Appendix A. Dopant dose leaked through an oxide mask before breakthrough

A.1 Premises and notation

A planar oxide mask occupies 0 ≤ x ≤ d. The plane x = 0 faces the dopant source, and the plane x = d is the interface with the silicon. The predeposition starts at time t = 0. The concentration C(x,t) is the number of dopant atoms per unit volume of oxide, and a flux is counted positive toward the silicon. The derivation rests on five premises.

(P1) The mask is laterally uniform and its thickness d is constant, so that transport is one-dimensional between fixed planes.

(P2) The dopant moves as a single species with flux −D ∂C/∂x. The diffusivity D is independent of position, time and concentration, and dopant is neither trapped nor produced inside the oxide.

(P3) The oxide contains no dopant at t = 0.

(P4) For t > 0 the source holds the concentration just inside the outer face at a constant value C₀. Thus C₀ is a concentration in the oxide.

(P5) The silicon is a perfect sink: it removes every atom that reaches the interface, so that the concentration on the oxide side of x = d is zero.

Conservation of atoms together with (P1) and (P2) gives the diffusion equation

∂C/∂t = D ∂²C/∂x²,   (A1)

and (P3) to (P5) supply the conditions

C(x,0) = 0 for x > 0,   C(0,t) = C₀,   C(d,t) = 0.   (A2)

The flux into the silicon and the leaked dose, which is the number of atoms per unit area that have crossed the interface, are

J(t) = −D ∂C/∂x at x = d,   Q(t) = ∫₀ᵗ J(t′) dt′.   (A3)

We define a diffusion length L and two dimensionless measures of the time,

L = 2√(Dt),   z = d/L,   ε = 1/z² = 4Dt/d².   (A4)

The early regime is ε ≪ 1. It will be shown that the leading term of Q in this regime is

Q₀ = [8C₀(Dt)^(3/2)/(√π d²)] exp[−d²/(4Dt)].   (A5)

The problem (A1), (A2) has at most one bounded solution. The difference w of two such solutions obeys (A1) and vanishes on both faces, so an integration by parts across the mask gives

(d/dt) ∫ w² dx = −2D ∫ (∂w/∂x)² dx ≤ 0.

The integral of w² is non-negative, tends to zero as t → 0, and cannot increase. It is therefore zero at all times, and any bounded function that satisfies (A1) and (A2) is the solution.

A.2 Error-function solutions

The complementary error function and its first integral are defined by

erfc u = (2/√π) ∫ᵤ^∞ exp(−y²) dy,
ierfc u = ∫ᵤ^∞ erfc y dy = exp(−u²)/√π − u erfc u,   (A6)

where the last form follows from an integration by parts. Inserting the first definition into the second and exchanging the order of integration gives ierfc u as 2/√π times the integral of (y − u) exp(−y²) over y > u. The substitution y = u + v then extracts the Gaussian factor:

ierfc u = (2/√π) exp(−u²) ∫₀^∞ v exp(−2uv − v²) dv.   (A7)

Three properties of these functions carry the derivation.

First, let f = erfc u with u = (a ± x)/L and a constant. Since L grows as √t, we have ∂u/∂t = −u/(2t), and the chain rule gives

∂f/∂t = u exp(−u²)/(√π t),   ∂²f/∂x² = 4u exp(−u²)/(√π L²).

Because L² = 4Dt, the function f satisfies (A1) for either sign and any a. The flux that it carries is

−D ∂f/∂x = ± √(D/(πt)) exp(−u²).   (A8)

Second, this flux can be integrated over time in closed form. Put u = a/L with a ≥ 0. The derivative of ierfc u is −erfc u, so by (A6)

(d/dt)[L ierfc u] = [L/(2t)] (ierfc u + u erfc u) = √(D/(πt)) exp(−u²).

The product L ierfc(a/L) vanishes as t → 0, and therefore

∫₀ᵗ √(D/(πt′)) exp[−a²/(4Dt′)] dt′ = L ierfc(a/L).   (A9)

Third, the integral over v in (A7) is positive and decreases as u increases. Comparing the arguments kz and z, with k > 1 and z > 0, we obtain

0 < ierfc(kz) < exp[−(k² − 1)z²] ierfc z.   (A10)

A.3 The concentration in the mask

The function C₀ erfc(x/L) satisfies (A1), the initial condition and the condition at x = 0, but it takes the value C₀ erfc z at the interface. Subtracting its mirror image in the interface, C₀ erfc[(2d − x)/L], restores the zero at x = d. This image contributes −C₀ erfc(2z) at x = 0, which is cancelled by adding C₀ erfc[(2d + x)/L]. Repeating the two reflections generates the series

C(x,t) = C₀ Σ [erfc((2nd + x)/L) − erfc((2(n+1)d − x)/L)].   (A11)

Here and below, Σ denotes a sum over n = 0, 1, 2, … and Σ′ a sum over n = 1, 2, 3, … .

The terms and their derivatives fall off as Gaussians in n, uniformly across the mask and over any closed, finite interval of positive times. The series may therefore be differentiated term by term, and it satisfies (A1) because each term does. At x = d both arguments in a bracket equal (2n + 1)z, so every bracket vanishes. At x = 0 the brackets are erfc(2nz) − erfc(2(n+1)z), and the sum telescopes to erfc 0 = 1.

For 0 ≤ x ≤ d the distances x, 2d − x, 2d + x, 4d − x, … form a non-decreasing sequence. Written out term by term, (A11) is thus an alternating series whose terms do not increase in magnitude, and its sum lies between zero and its first term:

0 ≤ C(x,t) ≤ C₀ erfc(x/L) ≤ C₀.

This shows that C is bounded and that it tends to zero as t → 0 at each x > 0. All conditions in (A2) are met, and by the uniqueness proved in Section A.1 the series (A11) is the solution.

A.4 The flux and the dose as series

We apply (A8) to each term of (A11) at x = d. The two members of a bracket carry equal fluxes toward the silicon, because the second has the opposite sign of x in its argument and also enters with a minus sign. Hence

J(t) = 2C₀ √(D/(πt)) Σ exp[−(2n + 1)²z²].   (A12)

All terms are positive, so the monotone convergence theorem allows the time integral in (A3) to be taken term by term. Using (A9) with a = (2n + 1)d gives

Q(t) = 2C₀L Σ ierfc[(2n + 1)z].   (A13)

Equations (A12) and (A13) hold for every t > 0. We denote their first terms by

J₁ = 2C₀ √(D/(πt)) exp(−z²),   Q₁ = 2C₀L ierfc z.

In an oxide of unlimited thickness the profile would be C₀ erfc(x/L), and by (A8) and (A9) the dose passing the plane x = d would be C₀L ierfc z. The first term Q₁ is twice this amount: the image that enforces the sink doubles the gradient at the interface.

The remaining terms can be bounded together. In (A12) the ratio of term n to the first term is exp[−4n(n + 1)z²], since (2n + 1)² − 1 = 4n(n + 1). In (A13) the corresponding ratio is smaller than this same quantity, by (A10). For n ≥ 1 we have 4n(n + 1) ≥ 8n, so in either series the ratios add up to less than the geometric sum

η = Σ′ exp(−8nz²) = 1/[exp(8/ε) − 1].   (A14)

It follows that

J₁ < J < (1 + η)J₁,   Q₁ < Q < (1 + η)Q₁.   (A15)

As ε → 0, η vanishes faster than any power of ε. The higher images therefore contribute nothing to an expansion of Q/Q₁ in powers of ε.

A.5 The leading term and its first correction

Inserting (A7) into Q₁ gives

Q₁ = (4C₀L/√π) exp(−z²) ∫₀^∞ v exp(−2zv − v²) dv.

The factor exp(−2zv) sets the scale 1/(2z) for v, and without the factor exp(−v²) the integral would equal 1/(4z²). We take this value out and write

Q₁ = [C₀L exp(−z²)/(√π z²)] g,   g = 4z² ∫₀^∞ v exp(−2zv) exp(−v²) dv.   (A16)

By (A4), L/z² = L³/d² = 8(Dt)^(3/2)/d². The coefficient of g in (A16) is thus the quantity Q₀ of (A5), which has the equivalent forms

Q₀ = C₀L exp(−z²)/(√π z²) = C₀d exp(−z²)/(√π z³) = εt J₁.   (A17)

It remains to show that g tends to 1. For v > 0, Taylor's theorem with the Lagrange remainder gives

1 − v² < exp(−v²) < 1 − v² + v⁴/2.

We multiply these inequalities by the positive weight 4z² v exp(−2zv) and integrate, using

∫₀^∞ vᵏ exp(−2zv) dv = k!/(2z)ᵏ⁺¹.

The term 1 gives 4z²/(2z)² = 1. The term v² gives 4z² × 6/(2z)⁴ = 3ε/2, and the term v⁴/2 gives 4z² × 60/(2z)⁶ = 15ε²/4. Therefore

1 − 3ε/2 < g < 1 − 3ε/2 + 15ε²/4.   (A18)

Since Q₁ = Q₀g, combining (A15) with (A18) encloses the full dose:

1 − 3ε/2 < Q/Q₀ < (1 − 3ε/2 + 15ε²/4)(1 + η).   (A19)

The two sides differ by a quantity of order ε². With 3ε/2 = 6Dt/d², the result under premises (P1) to (P5) and for 4Dt ≪ d² is

Q = [8C₀(Dt)^(3/2)/(√π d²)] exp[−d²/(4Dt)] × [1 − 6Dt/d² + O(ε²)].   (A20)

The last form in (A17) accounts for the power 3/2. To leading order the dose equals the flux at the end of the anneal multiplied by an effective duration εt. The prefactor of the flux varies as t^(−1/2) and the effective duration as t², so the prefactor of the dose varies as t^(3/2).

A.6 Bounds that hold at all times

The logarithm of Q₀ depends on time through the terms (3/2) ln t and −z², and z² is proportional to 1/t. Differentiating, and using Q₀ = εtJ₁, we find

dQ₀/dt = (Q₀/t)(z² + 3/2) = (1 + 3ε/2) J₁.   (A21)

Because exp y − 1 > y for y > 0, the definition (A14) implies η < ε/8, which is less than 3ε/2. By (A15) and (A21), J is then smaller than dQ₀/dt at every positive time. Both Q and Q₀ vanish as t → 0, so integration gives Q < Q₀.

For a lower bound, note that ε increases with time. At any time t′ between 0 and t,

J(t′) > J₁(t′) = (dQ₀/dt′)/[1 + 3ε(t′)/2] ≥ (dQ₀/dt′)/[1 + 3ε(t)/2].

The last denominator does not depend on t′ and can be taken outside the integral over t′. The two bounds together read

Q₀/(1 + 3ε/2) < Q < Q₀ for every t > 0.   (A22)

Within the premises, the leading term thus overestimates the leaked dose, and the excess is less than the fraction 3ε/2 of that dose.

The upper bound also limits the share of the absorbed dopant that has leaked. Let M be the dose that has entered the mask through x = 0. By (A8), every term of (A11) carries a positive flux there, and by (A9) with a = 0 the first term alone supplies C₀L/√π. Hence M > C₀L/√π, and the first form of (A17) gives

Q/M < ε exp(−1/ε).   (A23)

A.7 The breakthrough time

To define breakthrough we need the dose at long times. Multiply (A1) by x and integrate across the mask. An integration by parts, with the boundary values (A2) and the definition of J, gives

(d/dt) ∫₀ᵈ xC dx = DC₀ − Jd.

The integral on the left is zero at t = 0. Integrating over time and solving for the dose,

Q = DC₀t/d − (1/d) ∫₀ᵈ xC dx.   (A24)

The steady solution of (A1) with the given boundary values is C₀(1 − x/d). The difference between this solution and C vanishes on both faces and can be expanded in the functions sin(nπx/d). By (A1), coefficient n decays as exp(−n²π²Dt/d²). By (P3), its initial value is the sine coefficient of C₀(1 − x/d), which is 2C₀/(nπ). Thus

C = C₀(1 − x/d) − (2C₀/π) Σ′ (1/n) sin(nπx/d) exp(−n²π²Dt/d²).

The integral of x(1 − x/d) across the mask is d²/6, and that of x sin(nπx/d) is (−1)ⁿ⁺¹d²/(nπ). Substitution in (A24) yields

Q = C₀d [Dt/d² − 1/6 − (2/π²) Σ′ ((−1)ⁿ/n²) exp(−n²π²Dt/d²)].   (A25)

By uniqueness, (A25) and (A13) are the same function of time. At long times the exponentials decay, and Q approaches the straight line (DC₀/d)(t − τ), with

τ = d²/(6D).   (A26)

We take this intercept τ as the definition of the breakthrough time. Since 3ε/2 = t/τ, the bounds (A22) become

Q₀/(1 + t/τ) < Q < Q₀.   (A27)

The early regime ε ≪ 1 is therefore the regime t ≪ τ, and the fraction of the breakthrough time that has elapsed bounds the relative error of (A5).

How far does the dose fall below the leading term as breakthrough approaches? The plot shows Q/Q₀ from the series (A13), which depends on t/τ alone, together with the two bounds (A27) and the first correction 1 − t/τ of (A20). The first correction is accurate only for t ≪ τ and drops to zero at t = τ, whereas the lower bound stays close to the full result, giving 1/2 there against Q/Q₀ = 0.57.

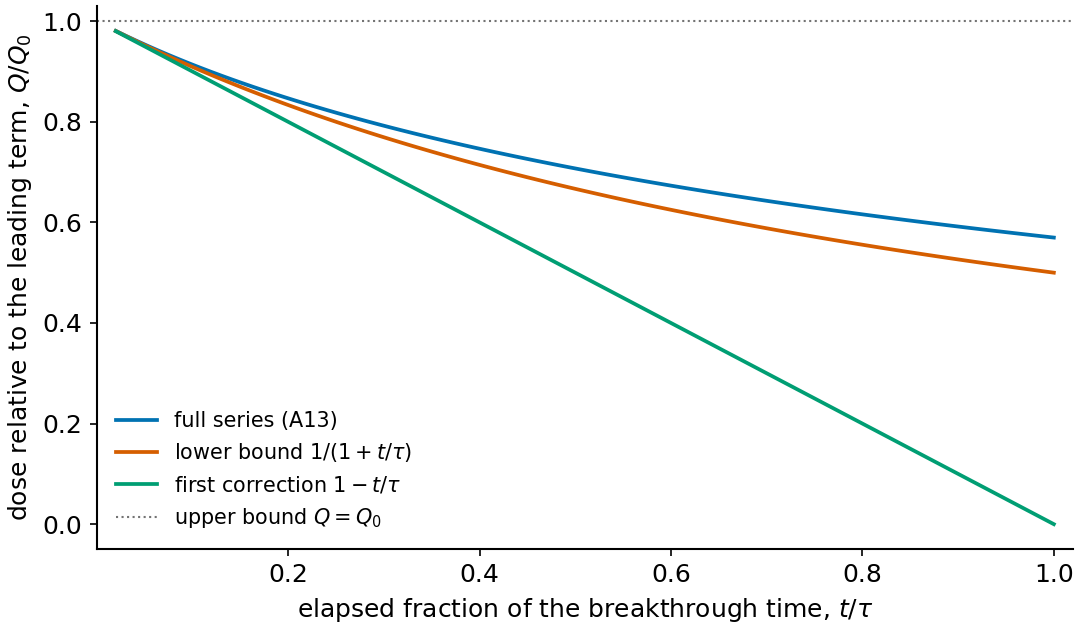

A.8 Silicon as a finite sink

The condition under which silicon acts as a perfect sink follows from replacing (P5) by a premise that includes diffusion in the substrate.

(P5′) The silicon fills x > d, is initially free of the dopant, and has a constant diffusivity Dₛ. Its dopant concentration Cₛ vanishes at large depth. At the interface the flux is continuous and Cₛ = mC, where the constant segregation coefficient m > 0 is the concentration in the silicon divided by that in the oxide.

We give each reflection at the interface a weight γ, with |γ| < 1, and try

C = C₀ Σ γⁿ [erfc((2nd + x)/L) − γ erfc((2(n+1)d − x)/L)],
Cₛ = m(1 − γ)C₀ Σ γⁿ erfc[(2n + 1)z + (x − d)/Lₛ],   (A28)

where Lₛ = 2√(Dₛt). The ratio Lₛ/L is constant, so each argument in the second line has the form (a + x)/Lₛ with constant a. By Section A.2, each series solves the diffusion equation of its own medium, and both vanish as t → 0. At x = 0 the first series telescopes to C₀. At x = d it equals (1 − γ)C₀ Σ γⁿ erfc[(2n + 1)z], so that Cₛ = mC there.

Continuity of the flux fixes γ. With S = Σ γⁿ exp[−(2n + 1)²z²], equation (A8) gives the interface flux as (1 + γ)C₀S √(D/(πt)) on the oxide side and as m(1 − γ)C₀S √(Dₛ/(πt)) on the silicon side. These agree at all times if

γ = (β − 1)/(β + 1),   β = m √(Dₛ/D).   (A29)

For any positive β this value satisfies |γ| < 1, as required. Integrating the flux with (A9) gives the dose taken up by the silicon,

Qₛ = (1 + γ)C₀L Σ γⁿ ierfc[(2n + 1)z].   (A30)

Since 0 < 1 + γ < 2 and |γ| < 1, comparison with (A13) shows that Qₛ < Q. The perfect-sink dose, and with it Q₀, is thus an upper bound for every choice of m and Dₛ. The terms with n ≥ 1 in (A30) amount in magnitude to less than η times the first term, and (1 + γ)/2 = β/(1 + β). Hence

Qₛ = [β/(1 + β)] Q₀ [1 − 3ε/2 + O(ε²)].   (A31)

To this order, segregation and substrate diffusion multiply the early dose by a constant and leave its time dependence unchanged. The perfect sink is recovered for β ≫ 1. At β = 1 the images vanish, and the dose is that passing the plane x = d in an oxide of unlimited thickness.

A.9 Admissible time and required thickness

Logarithmic differentiation of (A5), with the other quantities held fixed, gives

∂ ln Q₀/∂ ln t = ∂ ln Q₀/∂ ln D = z² + 3/2,
∂ ln Q₀/∂ ln d = −2(z² + 1).   (A32)

Thus Q₀ increases monotonically with time and decreases monotonically with thickness, so the equation Q₀ = Q* for a tolerated dose Q* has a single solution in either variable. Both solutions can be written with the Lambert function W, defined for y > 0 as the positive root of W exp W = y.

At fixed thickness, the second form of (A17) turns Q₀ = Q* into z³ exp(z²) = K, with K = C₀d/(√π Q*). Raising both sides to the power 2/3 and multiplying by 2/3 gives

(2z²/3) exp(2z²/3) = (2/3)K^(2/3).

Since 2z²/3 = τ/t, the solution is

t* = τ/W[(2/3)K^(2/3)].   (A33)

At fixed time, the first form of (A17) gives z² exp(z²) = C₀L/(√π Q*). With d = Lz, the solution is

d* = L √(W[C₀L/(√π Q*)]).   (A34)

Because Qₛ < Q < Q₀, either t ≤ t* at the given thickness or d ≥ d* at the given time is sufficient to keep the leaked dose below Q*, under (P5) and under (P5′).

A.10 Numerical illustration: boron through a field oxide

Consider a boron predeposition of duration t = 1800 s on a field oxide of thickness d = 100 nm. The oxide is a model system obeying (P1) to (P5), with an assumed diffusivity D = 10⁻¹⁵ cm²/s and an assumed surface concentration C₀ = 10²¹ cm⁻³. All the results below belong to this model.

The diffusion length is L = 26.8 nm, so that z² = 13.9 and ε = 0.0720. The breakthrough time (A26) is τ = 1.67 × 10⁴ s, and t/τ = 0.108. The prefactor in (A5) is 1.09 × 10¹⁴ cm⁻² and the exponential factor is 9.29 × 10⁻⁷, which gives

Q₀ = 1.01 × 10⁸ cm⁻².

The bound (A14) on the higher images is η = 5.6 × 10⁻⁴⁹, and (A19) places Q/Q₀ between 0.892 and 0.911. Summing the series (A13) gives

Q = 9.19 × 10⁷ cm⁻²,

so that Q/Q₀ = 0.908. The leading term exceeds the full dose by 10.2 percent, within the bound of 10.8 percent set by (A27). By (A23), less than the fraction 6.69 × 10⁻⁸ of the boron that has entered the oxide has reached the silicon.

The table follows the same mask through four durations, with Q from (A13). In each row Q/Q₀ lies between the lower bound in the last column and 1.

t (s) | ε | Q₀ (cm⁻²) | Q (cm⁻²) | Q/Q₀ | 1/(1 + t/τ)
900 | 0.0360 | 33.3 | 31.6 | 0.9503 | 0.9488
1800 | 0.0720 | 1.01 × 10⁸ | 9.19 × 10⁷ | 0.9077 | 0.9025
3600 | 0.144 | 2.97 × 10¹¹ | 2.49 × 10¹¹ | 0.8372 | 0.8224
7200 | 0.288 | 2.71 × 10¹³ | 1.99 × 10¹³ | 0.7332 | 0.6983

At t = 1800 s the logarithmic sensitivities (A32) are 15.4 for time or diffusivity and −29.8 for thickness. If the perfect sink is replaced by a model substrate with an assumed diffusivity Dₛ = 10⁻¹³ cm²/s and an assumed segregation coefficient m = 0.3, then β = 3. The factor in (A31) is β/(1 + β) = 0.750, and (A30) gives Qₛ = 6.90 × 10⁷ cm⁻².

For a tolerated dose Q* = 10¹⁰ cm⁻², equation (A33) gives t* = 2550 s at the given thickness, and (A34) gives d* = 83.4 nm at the given duration. The predeposition is shorter than t* and the oxide is thicker than d*, so the model mask keeps the leaked boron dose below Q* with either substrate.